# Strain reduction in a free-standing serpentine interconnect

## Statement

A planar metal ribbon of in-plane width $w$ runs as a serpentine along $x$. Each period consists of two straight arms, perpendicular to $x$ and of length $2a$, and two semicircular arcs of centreline radius $R$ that join them. The period measured along $x$ is therefore $4R$. The ribbon hangs free between two pads on an elastomer, and stretching the elastomer increases the distance between the pads by the fraction $e$.

To first order in $e$, and to leading order in $w/R$ at fixed $a/R$, the largest longitudinal strain in the metal is

$$
\boxed{\;\varepsilon_{\rm peak}=\frac{e\,w\,R\,(a+R)}{\tfrac23a^3+\pi a^2R+4aR^2+\tfrac{\pi}{2}R^3}\;}
$$

It occurs at the crowns of the arcs. At this order the strain is tensile at the inner edge of a crown and compressive, with equal magnitude, at the outer edge. Neither the elastic modulus nor the ribbon thickness enters.

The proof first treats a ribbon of finite width $w<2R$. The boxed result follows as its slender limit.

## Premises and conventions

1. **Geometry.** The centreline has arms between $y=-a$ and $y=a$, and arcs centred at $y=\pm a$. The cross-section is a rectangle of width $w$ in the plane and thickness $t$ normal to it. Its area is $A=wt$ and its second moment for in-plane bending is $I=tw^3/12$.
2. **Kinematics.** The ribbon stays in its plane. Cross-sections remain plane and normal to the centreline, so shear strain is zero.
3. **Material.** Longitudinal stress and strain obey $\sigma=E\varepsilon$, with the same $E$ for every tangent direction in the plane. Transverse stresses are zero.
4. **Loading.** No load acts on the ribbon between the pads. The ribbon begins and ends at upper crowns, $n$ periods apart. The pads prevent rotation of the end sections and relative displacement along $y$, and they increase the separation $4nR$ by $\Delta=4nRe$.
5. **Small stretch.** Equilibrium is written on the undeformed shape, and displacements are kept to first order in $e$.

Tension is positive. In an arc, $\eta$ is the distance from the centreline, measured away from the centre of curvature, with $-w/2\le\eta\le w/2$. The moment $M=\int\sigma\eta\,dA$ is positive when it puts the outer edge in tension.

## Proof

### Step 1. Strain across a curved section

Consider a slice of an arc that subtends the angle $d\theta$. Its fibre at $\eta$ has initial length $(R+\eta)\,d\theta$. Let $\varepsilon_0$ be the centreline strain and $\psi\,d\theta$ the increase of the angle between the two end sections. Since the sections stay plane, the fibre elongates by $(R\varepsilon_0+\eta\psi)\,d\theta$. Define $k=(\psi-\varepsilon_0)/R$. Division by the initial length gives

$$
\varepsilon(\eta)=\frac{R\varepsilon_0+\eta\psi}{R+\eta}
=\varepsilon_0+k\,\frac{R\eta}{R+\eta}.
$$

Define also

$$
J=t\int_{-w/2}^{w/2}\frac{R\eta^2}{R+\eta}\,d\eta
=tR^2\left[R\ln\frac{2R+w}{2R-w}-w\right].
$$

The closed form follows from $\eta^2/(R+\eta)=\eta-R+R^2/(R+\eta)$.

For the axial force, write $R\eta/(R+\eta)=\eta-\eta^2/(R+\eta)$. The first term integrates to zero and the second to $-J/(Rt)$. Therefore

$$
N=\int\sigma\,dA=E\left(A\varepsilon_0-\frac{kJ}{R}\right),\qquad
M=\int\sigma\eta\,dA=EkJ .
$$

Solving these two equations,

$$
k=\frac{M}{EJ},\qquad \varepsilon_0=\frac{N+M/R}{EA}.
$$

In a straight arm the corresponding relations are $\varepsilon_0=N/(EA)$ and curvature $M/(EI)$.

The constant $J$ can be bounded. Averaging its integrand over $\eta$ and $-\eta$ replaces $R/(R+\eta)$ by $R^2/(R^2-\eta^2)$. This factor lies between $1$ and $R^2/(R^2-w^2/4)$, so

$$
I\le J\le \frac{R^2}{R^2-w^2/4}\,I .
$$

Hence $J/I\to1$ as $w/R\to0$.

### Step 2. Force and moment along the ribbon

With no load between the pads, every section transmits the same force vector. Take as a trial state a force $P$ along $x$ whose line of action is the midline $y=0$. The moment then vanishes at the middle of each arm.

In the upper half of an arm the force is perpendicular to the tangent. The axial force is zero and the bending moment has magnitude $Py$.

In an upper arc, let $\theta$ be the angle from the end of the left arm, so that $\theta=0$ at the arm and $\theta=\pi/2$ at the crown. The height is $y=a+R\sin\theta$ and the unit tangent is $(\sin\theta,\cos\theta)$. The projection of the force on the tangent, and the moment balance of the piece between mid-arm and this section, give

$$
N=P\sin\theta,\qquad M=-P(a+R\sin\theta).
$$

The moment is negative because the line of force passes on the inner side of the arc: the pull opens the arc and puts its inner edge in tension.

It remains to show that this state meets the pad conditions.

- **Rotation.** Follow the ribbon from an upper crown to the next lower crown. A half-turn about the middle of the arm between them carries the force system into itself. The two quarter arcs therefore change their subtended angles equally. They are traversed in opposite senses of turning, so their contributions to the rotation cancel. The moment in the arm is odd about its middle and contributes no net rotation. Thus no crown rotates relative to another.
- **Transverse displacement.** The strains between two successive upper crowns are mirror-symmetric about the line along $y$ through the lower crown between them. The section at that lower crown does not rotate. The two upper crowns therefore move equally along $y$, and both pads stay level.

The trial state thus satisfies equilibrium and the end conditions, with $P$ still to be matched to $e$. No second solution exists. The difference of two solutions would have zero relative end displacement and rotation, so its end forces would do no work and its elastic energy would vanish. In an arc, that energy per unit centreline length is

$$
\frac12\left[\frac{(N+M/R)^2}{EA}+\frac{M^2}{EJ}\right],
$$

and in an arm it is $\tfrac12[N^2/(EA)+M^2/(EI)]$. Both are sums of squares, so zero energy means zero $N$ and $M$ everywhere.

### Step 3. Relation between force and stretch

Apply the principle of virtual forces. The virtual system is the state of Step 2 with unit pull, and its quantities carry a bar. Since the pads neither rotate nor shift along $y$ relative to each other, the external virtual work is $\Delta$.

For a slice of an arc, the fibre elongations of Step 1 give the internal virtual work

$$
(\bar N R\varepsilon_0+\bar M\psi)\,d\theta
=\left[\left(\bar N+\frac{\bar M}{R}\right)\varepsilon_0+\bar M k\right]R\,d\theta ,
$$

where $\psi=\varepsilon_0+Rk$ was used. From Step 2,

$$
\bar N+\frac{\bar M}{R}=\sin\theta-\frac{a+R\sin\theta}{R}=-\frac aR .
$$

The dependence on $\theta$ has cancelled. In particular, the centreline strain has the constant value $\varepsilon_0=-Pa/(REA)$ throughout the arc.

Each period contains four quarter cells, each made of half an arm and half an arc, and they contribute equally. A quarter cell spans $R$ along $x$ and so elongates by $eR$:

$$
eR=\frac PE\left[\frac1I\int_0^a y^2\,dy
+\frac{\pi a^2}{2RA}
+\frac RJ\int_0^{\pi/2}(a+R\sin\theta)^2\,d\theta\right].
$$

The last integral is

$$
G=\int_0^{\pi/2}(a^2+2aR\sin\theta+R^2\sin^2\theta)\,d\theta
=\frac{\pi a^2}{2}+2aR+\frac{\pi R^2}{4}.
$$

Therefore

$$
eR=\frac PE\left[\frac{a^3}{3I}+\frac{\pi a^2}{2RA}+\frac{RG}{J}\right].
$$

### Step 4. Location of the largest strain

Take $P>0$. Throughout an arc, $\varepsilon_0$ is constant and the magnitude of $M$ rises with $\theta$ up to the crown. At fixed $\theta$, the function $R\eta/(R+\eta)$ increases with $\eta$, so the extreme strains lie at the edges. At the inner edge of the crown, $\eta=-w/2$ and

$$
\varepsilon_{\rm in}=\frac PE\left[\frac{(a+R)wR}{(2R-w)J}-\frac{a}{RA}\right].
$$

At the outer edge the strain is compressive, with magnitude

$$
|\varepsilon_{\rm out}|=\frac PE\left[\frac{(a+R)wR}{(2R+w)J}+\frac{a}{RA}\right].
$$

Their difference is

$$
\varepsilon_{\rm in}-|\varepsilon_{\rm out}|
=\frac PE\left[\frac{(a+R)w^2R}{2(R^2-w^2/4)J}-\frac{2a}{RA}\right].
$$

By the upper bound on $J$, the first term in the bracket is at least

$$
\frac{(a+R)w^2}{2RI}=\frac{6(a+R)}{RA},
$$

which exceeds $2a/(RA)$. The inner edge thus has the larger strain magnitude. Away from the crown, the inner-edge strain lies between $\varepsilon_0$ and $\varepsilon_{\rm in}$, and the outer-edge strain has a magnitude no greater than $|\varepsilon_{\rm out}|$. Since $|\varepsilon_0|<|\varepsilon_{\rm out}|<\varepsilon_{\rm in}$, the inner edge of the crown carries the largest strain in the arc.

The arms must also be compared. Their strain magnitude does not exceed $Paw/(2EI)$. The same bound on $J$ gives

$$
\varepsilon_{\rm in}\ge\frac{P}{EI}\left[\frac{(a+R)w}{2}\left(1+\frac{w}{2R}\right)-\frac{aw^2}{12R}\right]
>\frac{P(a+R)w}{2EI},
$$

because $(a+R)w^2/(4R)>aw^2/(12R)$. This is larger than the bound for the arms. Hence $\varepsilon_{\rm peak}=\varepsilon_{\rm in}$ for every $w<2R$ under the stated premises.

### Step 5. Finite-width result and slender limit

Divide the expression for $\varepsilon_{\rm in}$ by the force–stretch relation, then multiply numerator and denominator by $I$. With $I/A=w^2/12$,

$$
\varepsilon_{\rm peak}=eR\,
\frac{\dfrac{(a+R)wR}{2R-w}\dfrac IJ-\dfrac{aw^2}{12R}}
{\dfrac{a^3}{3}+\dfrac{\pi a^2w^2}{24R}+RG\dfrac IJ}.
$$

Now let $w/R\to0$ at fixed $a/R$. The ratio $I/J$ tends to $1$, the numerator divided by $w$ tends to $(a+R)/2$, and the denominator tends to

$$
B=\frac{a^3}{3}+\frac{\pi a^2R}{2}+2aR^2+\frac{\pi R^3}{4}.
$$

The leading term is

$$
\varepsilon_{\rm peak}=\frac{e\,w\,R(a+R)}{2B},
$$

and writing out $2B$ gives the boxed result. $\blacksquare$

### Independent check by rotations

The slender constant $B$ also follows from geometry without virtual work. In this limit the change of curvature is $Py/(EI)$ and centreline stretching drops out. Let $\Phi P/(EI)$ be the magnitude of the rotation of a section relative to the crown. Integrating the curvature from the section to the crown gives, in the arc,

$$
\Phi(\theta)=\int_\theta^{\pi/2}(a+R\sin\theta')R\,d\theta'
=R\left[a\left(\tfrac\pi2-\theta\right)+R\cos\theta\right],
$$

and in the upper half of the arm,

$$
\Phi(y)=\frac{a^2-y^2}{2}+R\left(\frac{\pi a}{2}+R\right).
$$

A rotated centreline element advances along $x$ by the rotation times its projection on $y$. That projection is $dy$ in the arm and $R\cos\theta\,d\theta$ in the arc. Summing,

$$
\int_0^a\Phi(y)\,dy+\int_0^{\pi/2}\Phi(\theta)R\cos\theta\,d\theta
=\left(\frac{a^3}{3}+\frac{\pi a^2R}{2}+aR^2\right)
+\left(aR^2+\frac{\pi R^3}{4}\right)=B .
$$

The curvature has one sign between mid-arm and crown, so the largest rotation occurs at mid-arm:

$$
\varphi_{\max}=\frac{eR}{B}\left(\frac{a^2}{2}+\frac{\pi aR}{2}+R^2\right).
$$

## Consequences for layout

Define the strain reduction factor $\rho=e/\varepsilon_{\rm peak}$ and the ratio $\alpha=a/R$. In the slender limit,

$$
\rho=\frac Rw f(\alpha),\qquad
f(\alpha)=\frac{\tfrac23\alpha^3+\pi\alpha^2+4\alpha+\tfrac\pi2}{1+\alpha}.
$$

| $\alpha=a/R$ | $f(\alpha)=\rho w/R$ |
|---:|---:|
| 0 | 1.57 |
| 1 | 4.69 |
| 2 | 9.16 |
| 4 | 22.1 |

**Arm length.** Differentiation gives

$$
(1+\alpha)^2f'(\alpha)=\tfrac43\alpha^3+(2+\pi)\alpha^2+2\pi\alpha+4-\tfrac\pi2>0 .
$$

Longer arms therefore lower the peak strain at fixed $R$, $w$ and $e$. Without arms, $\varepsilon_{\rm peak}=2ew/(\pi R)$. For $a/R\to\infty$, the leading term is $\varepsilon_{\rm peak}=3ewR/(2a^2)$.

**Arc radius.** At fixed arm length the dependence on $R$ is not monotonic. With $\beta=R/a$,

$$
\rho=\frac aw\,
\frac{\tfrac23+\pi\beta+4\beta^2+\tfrac\pi2\beta^3}{\beta(1+\beta)} .
$$

Setting its derivative to zero gives

$$
\tfrac\pi2\beta^4+\pi\beta^3+(4-\pi)\beta^2-\tfrac43\beta-\tfrac23=0 .
$$

The coefficients change sign once, so by Descartes' rule there is one positive root, $\beta=$ 0.655. Since $\rho$ diverges for both $\beta\to0$ and $\beta\to\infty$, this root is the minimum of $\rho$. In the slender limit at fixed $a$, $w$ and $e$, the radius $R=$ 0.655 $a$ gives the largest peak strain, and moving away from it in either direction lowers that strain.

The plot below shows the peak strain in the slender limit, scaled as $\varepsilon_{\rm peak}a/(ew)$, against $R/a$ at fixed $a$, $w$ and $e$. The scaled strain rises steeply to its maximum of 0.222 at the marked ratio $R/a=$ 0.655 and falls more gradually towards larger radii.

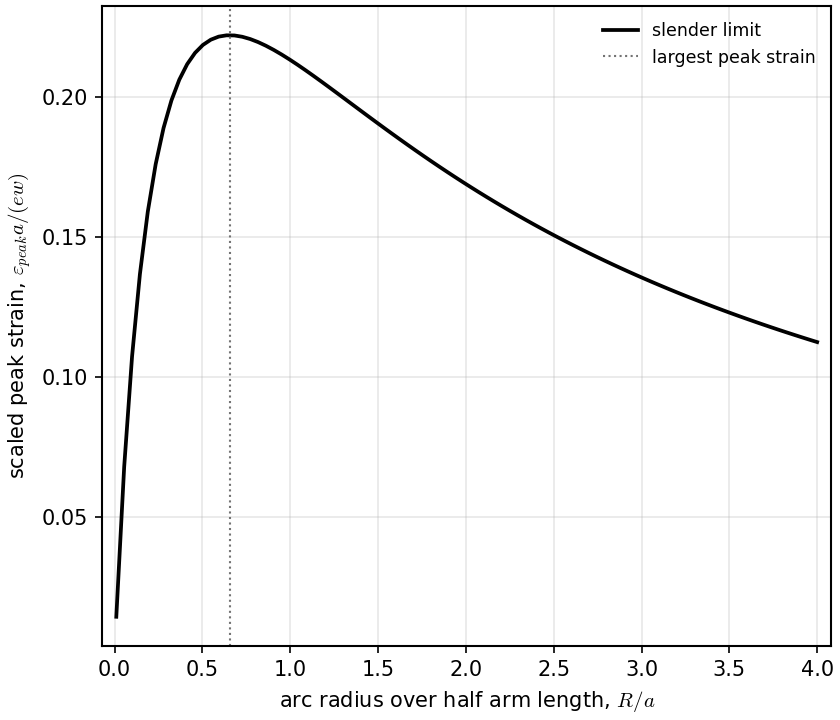

**Pull on the pads.** The slender force–stretch relation is $P=EIeR/B$. Unlike the peak strain, the force is proportional to $E$ and to the thickness $t$.

## Numerical illustration: gold over a recessed elastomer

A gold interconnect spans a recess in an elastomer and touches it nowhere between the pads. The chosen dimensions are $w=$ 1 µm, $t=$ 2 µm, $R=$ 20 µm and $a=$ 40 µm, and the pad separation grows by $e=$ 5 %. The ribbon is assumed to be a gold crystal with its (111) plane in the plane of the film.

**Modulus.** This orientation satisfies the premise of one $E$ for all tangent directions. Let $(n_1,n_2,n_3)$ be a unit tangent in crystal axes. Since it lies in the (111) plane, $n_1+n_2+n_3=0$. Squaring this sum gives $n_1n_2+n_2n_3+n_3n_1=-\tfrac12$, and squaring again gives

$$
n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2=\tfrac14,\qquad
n_1^4+n_2^4+n_3^4=\tfrac12 .
$$

For uniaxial stress $\sigma$ along the tangent, twice the elastic energy density is $\sigma^2/E$. In a cubic crystal it is the sum of a volumetric part, a part from unequal normal stresses and a part from shear stresses along the cube axes. Their respective contributions are the three terms in

$$
\frac1E=\frac{1}{3(C_{11}+2C_{12})}+\frac{1}{6(C_{11}-C_{12})}+\frac{1}{4C_{44}} .
$$

The middle coefficient is $\sum_i(n_i^2-\tfrac13)^2=\tfrac12-\tfrac13=\tfrac16$, and the last is the sum $\tfrac14$ found above. The compiled room-temperature values of Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. They give $E=$ 81.6 GPa.

**Peak strain.** The boxed formula gives

$$
\varepsilon_{\rm peak}=0.0273\ \%,\qquad \rho=183.
$$

The finite-width formula of Step 5 gives 0.0278 %, which is 2.0 % above the slender value.

**Stress, pull and rotation.** In the slender limit, the crown stress is $E\varepsilon_{\rm peak}=$ 22.3 MPa, the pull on each pad is $P=$ 124 nN, and the middle of each arm turns by $\varphi_{\max}=$ 0.0224 rad. These values belong to the linear elastic model with the assumed crystal orientation. The peak strain and the reduction factor do not depend on the elastic constants.